# A piezoelectric zero without a symmetry

Zincblende has no inversion centre, so symmetry allows it a shear piezoelectric coefficient $e_{14}$. That coefficient can still vanish, because it has two parts. The clamped term is the polarization produced when the atoms simply follow the strain. The internal term comes from the shift of the two sublattices that then brings the forces to zero.

The figure shows both terms for a tight-binding model with noninteracting electrons. Cation and anion hybrid orbitals lie at $+\Delta$ and $-\Delta$, so a larger $\Delta$ means more polar bonds. The curves treat each bond as isolated; the green dots include a coupling $V_1$ between hybrids on the same atom.

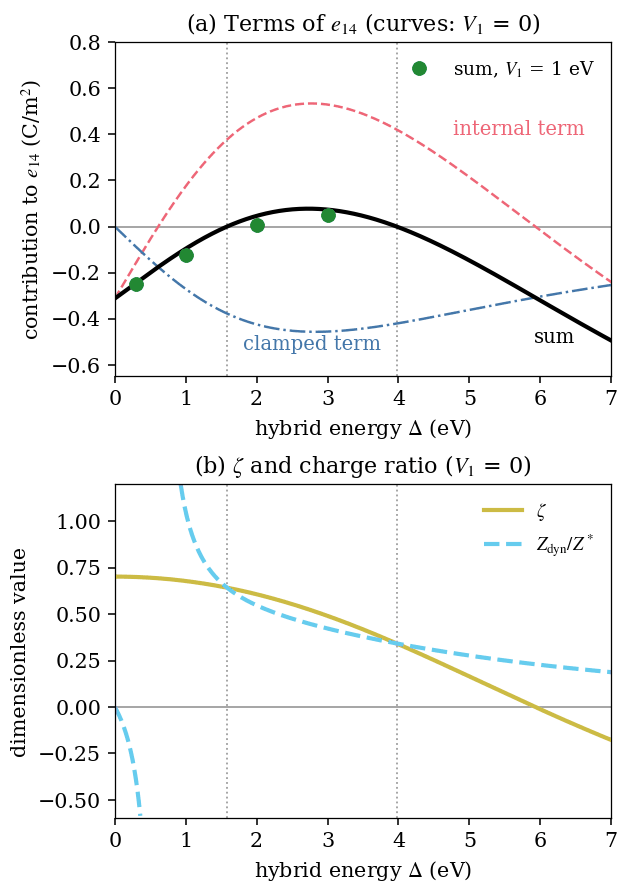

Follow the black curve in panel (a) to the dotted lines. Neither contribution is small there: the dashed and dash-dotted curves stand at equal distances on opposite sides of zero. The crystal still responds to the shear in two ways, and the two dipoles cancel.

To see what sets the balance, consider the bonds. A shear lengthens two of the four bonds around an atom and shortens the other two. In this model a longer bond is more polar, so charge is redistributed even when the atoms follow the strain exactly. Call the strength of this effect $Z_{\rm dyn}$; it gives the clamped term $-eZ_{\rm dyn}/a^2$, where $e$ is the elementary charge and $a$ the lattice constant. The sublattice shift undoes a fraction $\zeta$ of the bond-length changes. It also moves ions that carry the full dynamical charge $\pm Z^*$, which adds $e\zeta Z^*/a^2$. Together,

$$
e_{14}=\frac{eZ^*}{a^2}\left(\zeta-\frac{Z_{\rm dyn}}{Z^*}\right).
$$

The bracket is the vertical distance between the two curves of panel (b). Where they cross, $e_{14}$ vanishes, although $Z^*$, $Z_{\rm dyn}$ and $\zeta$ are all nonzero.

The prefactor matters too. At the far left of panel (b), $\zeta$ lies above the charge ratio, as it does between the dotted lines, yet the black curve is negative. The ratio itself shows why: it is below zero, and since $Z_{\rm dyn}$ is positive for any $\Delta>0$, $Z^*$ must be negative. Nearly equal sharing of the electrons puts about four on a cation whose core charge is only three. The two terms then have the same sign, and no cancellation is possible.

The two zeros have different origins. Draw a horizontal line to the right from the first crossing in panel (b). The charge ratio drops below this line and does not return within the plotted range. With $\zeta$ held at that value, there would be no second zero here. The second crossing needs the fall of $\zeta$, which occurs because polar bonds become softer against stretching while the model's bending stiffness stays fixed. The model also omits Coulomb forces between the ions. In real zincblende compounds $\zeta$ is positive and tends to grow with ionicity, so the return to negative $e_{14}$ should not be read as a chemical trend.

How secure are such zeros? Between the dotted lines, compare the largest gap between the curves with the height of $\zeta$ at the same place. The gap is less than a fifth of that height. Lowering $\zeta$ by a fifth at every $\Delta$, with the charges unchanged, would therefore pull the yellow curve below the blue one throughout this interval. The two zeros would approach each other, merge and disappear, with the crystal's symmetry unchanged.

A smaller disturbance only moves them. The green dots show this for the first zero: with $V_1=1$ eV the sign still changes, but now between the second and third dots, very close to the third. A continuous curve that passes through zero with a finite slope cannot lose its crossing under a sufficiently small change. Symmetry would fix the value of $e_{14}$ at zero for every $\Delta$; cancellation makes it zero only at particular values of $\Delta$, and these depend on the bonding.